# Resist thickness and bridging time from the volumes of nickel mushroom bumps

Nickel plated through a round opening in a resist first fills the opening and then spreads over the rim as a mushroom cap, until neighbouring caps meet. From three volume readings you will infer the growth speed, the resist thickness and the bridging time, each with its error. At every **Predict**, answer before you read on.

## 1. Model and data

The model has three premises.

- The resist has a flat top and thickness $h$. Its openings are cylinders of radius $a$ = 5 µm. The edge gap between nearest neighbours is $g$ = 10 µm, so their centres are $2a+g$ apart.
- Growth starts at time $t=0$ from the flat floor of each opening. No metal nucleates on the resist.
- All exposed metal advances along its normal at the same constant speed $v$.

The unknowns are $h$ and $v$. The following volumes of one bump, stem included, were made for this exercise and rounded as readings are.

| Reading $i$ | Time $t_i$ (s) | Volume $V_i$ (µm³) |
|---|---|---|
| 1 | 1200 | 756 |
| 2 | 1980 | 1290 |
| 3 | 2280 | 1850 |

Reading 1 is taken while the metal is still inside the opening. The volumes have independent errors of zero mean, each with relative standard deviation $\varepsilon$ = 0.5 %, rounding included. We treat $a$, $g$ and the times as free of error.

## 2. The volume of the cap

The metal reaches the rim at $t=h/v$. Afterwards it has grown beyond the rim by the distance

$$s=vt-h .$$

**Predict.** The cap contains a cylinder of volume $\pi a^2s$. With which power of $s$ does the remaining volume begin?

Uniform normal growth fills the points above the resist that lie within a distance $s$ of the disc closing the opening. The cap therefore has a flat top of radius $a$ and an edge whose profile is a quarter circle of radius $s$. At height $z$ above the resist, its section is a disc of radius $a+\sqrt{s^2-z^2}$. Expand the square and use $\int_0^s\sqrt{s^2-z^2}\,dz=\pi s^2/4$:

$$V_{\rm cap}=\pi\int_0^s\left(a+\sqrt{s^2-z^2}\right)^2dz=\pi a^2s+\frac{\pi^2}{2}as^2+\frac{2\pi}{3}s^3 . \tag{1}$$

The remainder is the overhang, the metal lying above the resist, and it begins with $s^2$:

$$E(s)=\frac{\pi^2}{2}as^2+\frac{2\pi}{3}s^3,\qquad E'(s)=\pi^2as+2\pi s^2 . \tag{2}$$

A further normal step $ds$ adds the exposed area times $ds$, so this area is $A=dV_{\rm cap}/ds=\pi a^2+E'$.

**Predict.** At what height, and at what value of $s$, do neighbouring caps first touch?

Each cap is widest on the resist surface, $z=0$, where its radius is $a+s$. Contact requires $2(a+s)=2a+g$. The bridging limit and the bridging time are thus

$$s_b=\frac g2,\qquad t_b=\frac{h+g/2}{v} . \tag{3}$$

Equation (1) describes separate caps for $0\le s\le g/2$. Here $g/2=a$, so a cap at contact holds $\pi a^3(5/3+\pi/2)$ = 1271 µm³, whatever $h$ and $v$ turn out to be.

## 3. Inverting the readings

**Predict.** Add the stem, of volume $\pi a^2h$, to the cap. Which term of the sum still depends on $h$ at a given time?

Since $h+s=vt$, the total volume is

$$V=\pi a^2vt+E(s), \tag{4}$$

where $E$ is absent before the rim is reached. The first term does not contain $h$, so the information on the resist thickness lies in the overhang.

Reading 1 has no overhang and gives the speed:

$$v=\frac{V_1}{\pi a^2t_1} .$$

Its value is 8.02 nm/s. For a later reading, the first term of (4) is the column volume $C_i=V_1t_i/t_1$. Subtracting it leaves a cubic equation for $s_i$, and then the thickness follows:

$$E(s_i)=V_i-C_i,\qquad h_i=vt_i-s_i . \tag{5}$$

The function $E$ starts at zero and rises strictly and without bound for $s>0$. A positive difference $V_i-C_i$ therefore gives a single positive root.

| Reading | $C_i$ (µm³) | $V_i-C_i$ (µm³) | $s_i$ (µm) | $h_i$ (µm) |
|---|---|---|---|---|
| 2 | 1247 | 43 | 1.25 | 14.63 |
| 3 | 1436 | 414 | 3.58 | 14.70 |

Both roots are below $g/2$, so the caps are still separate. The metal height at reading 1, $vt_1$ = 9.63 µm, is below both thickness estimates, as the premise on that reading requires.

The subtraction in (5) is the vertical distance between the two curves in the plot, which shows the total volume (4) and the column $\pi a^2vt$ up to contact, for $v$ = 8.02 nm/s and $h=h_3$ = 14.70 µm. They coincide until the metal reaches the rim at 1833 s and then part only gradually, because the overhang begins with $s^2$. Reading 2 lies just 43 µm³ above the column, whereas reading 3 lies 414 µm³ above it.

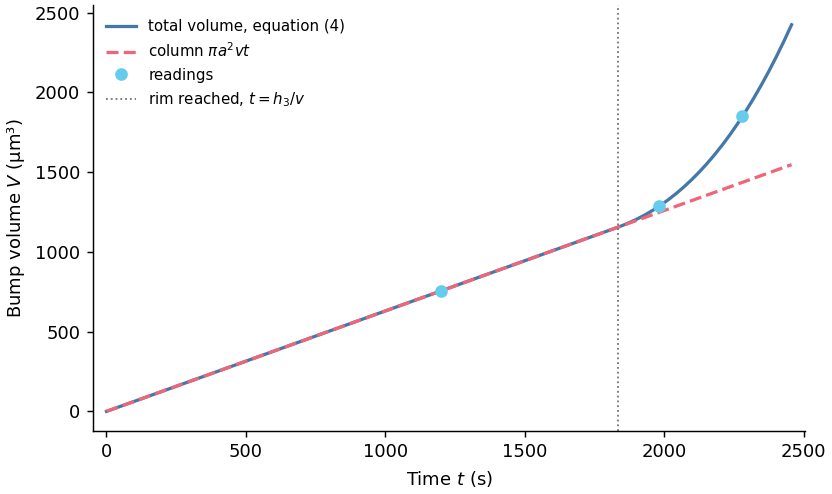

## 4. How the errors reach the thickness

**Predict.** Suppose $V_1$ reads too high. Does the inferred thickness rise or fall?

Write $e_i=\delta V_i/V_i$ for the relative error of reading $i$, and work to first order in these errors. Then $\delta v=ve_1$ and $\delta C_i=C_ie_1$. With $E_i'=E'(s_i)$, varying (5) gives

$$\delta s_i=\frac{V_ie_i-C_ie_1}{E_i'},\qquad \delta h_i=vt_ie_1-\delta s_i .$$

Insert $C_i=\pi a^2vt_i$ and $A_i=\pi a^2+E_i'$:

$$\delta h_i=p_ie_1-q_ie_i,\qquad p_i=\frac{vt_iA_i}{E_i'},\qquad q_i=\frac{V_i}{E_i'} . \tag{6}$$

The thickness rises, for two reasons. A high $V_1$ increases the inferred total height $vt_i$. It also increases the subtracted column, which reduces the inferred $s_i$.

Independent errors add in variance, so the standard errors are

$$\sigma_{s,i}=\frac{\varepsilon\sqrt{V_i^2+C_i^2}}{E_i'},\qquad \sigma_{h,i}=\varepsilon\sqrt{p_i^2+q_i^2} .$$

**Predict.** Reading 2 was taken closer to the moment when the metal passed the rim. Does it locate the rim better than reading 3?

As $s\to0$, the numerators of $p_i$ and $q_i$ both tend to $\pi a^2h$, while $E'$ vanishes as $\pi^2as$. Both coefficients then grow as $ah/(\pi s)$. Just beyond the rim, the overhang is a small difference between two large uncertain volumes. For our data, reading 2 has the larger error:

| Reading | $E_i'$ (µm²) | $p_i$ (µm) | $q_i$ (µm) | $\sigma_{s,i}$ (µm) | $\sigma_{h,i}$ (µm) |
|---|---|---|---|---|---|
| 2 | 71.5 | 33.3 | 18.1 | 0.13 | 0.19 |
| 3 | 258 | 23.9 | 7.18 | 0.045 | 0.12 |

In the expansion of $E(s+\delta s)$, the ratio of the quadratic term to the linear term that we kept is $E''\delta s/(2E')$, with $E''=\pi^2a+4\pi s$. At $\delta s=\sigma_{s,i}$ it is 0.057 for reading 2 and 0.0083 for reading 3.

We adopt the thickness from readings 1 and 3 and keep reading 2 as a test of the model.

**Predict.** To compare $h_2$ with $h_3$, may you add their variances?

No, because both contain $e_1$. Subtract the errors first, using (6):

$$\delta(h_2-h_3)=(p_2-p_3)e_1-q_2e_2+q_3e_3 .$$

The standard error of the difference is $\varepsilon\sqrt{(p_2-p_3)^2+q_2^2+q_3^2}$ = 0.11 µm. The two estimates differ by 0.07 µm, less than one standard error, so one pair $(h,v)$ accounts for all three readings within their errors.

## 5. How the errors reach the bridging time

With $h=h_3$, equation (3) gives $t_b$ = 2456 s.

**Predict.** If you treat the errors of $h$ and $v$ as independent, will you overestimate or underestimate the error of $t_b$?

Varying (3) gives $\delta t_b=\delta h/v-t_b\,\delta v/v$. With (6) this becomes

$$\delta t_b=\left(\frac{p_3}{v}-t_b\right)e_1-\frac{q_3}{v}\,e_3 ,$$

and hence

$$\sigma_t=\varepsilon\sqrt{\left(\frac{p_3}{v}-t_b\right)^2+\left(\frac{q_3}{v}\right)^2} . \tag{7}$$

A high $V_1$ makes the resist appear thicker, which delays bridging. It also makes growth appear faster, which advances bridging. The two effects partly cancel, since $p_3/v$ = 2975 s is offset by $t_b$.

The covariance of $h$ and $v$ is $\varepsilon^2p_3v$, so their correlation coefficient is $p_3/\sqrt{p_3^2+q_3^2}$ = 0.96. Ignoring it would give $\sqrt{(\sigma_{h,3}/v)^2+(\varepsilon t_b)^2}$ = 20 s, whereas (7) gives 5.2 s. You would overestimate the error by a factor of 3.8.

## 6. The inferred process

The whole bump at contact has the volume $\pi a^2h+V_{\rm cap}(g/2)$. The cap term is fixed by $a$ and $g$, so the standard error of this volume is $\pi a^2\sigma_{h,3}$.

| Quantity | Value ± standard error |
|---|---|
| Growth speed $v$ | 8.02 ± 0.04 nm/s |
| Resist thickness $h$ | 14.70 ± 0.12 µm |
| Bridging time $t_b$ | 2456 ± 5 s |
| Bump volume at contact | 2426 ± 9.8 µm³ |

**Predict.** You stop plating three standard errors before the inferred bridging time. What gap do you expect between the caps?

The gap is $g-2s=2v(t_b-t)$, because both caps advance into it. Stopping at $t=t_b-3\sigma_t$ = 2441 s leaves an expected gap of $6v\sigma_t$ = 0.25 µm.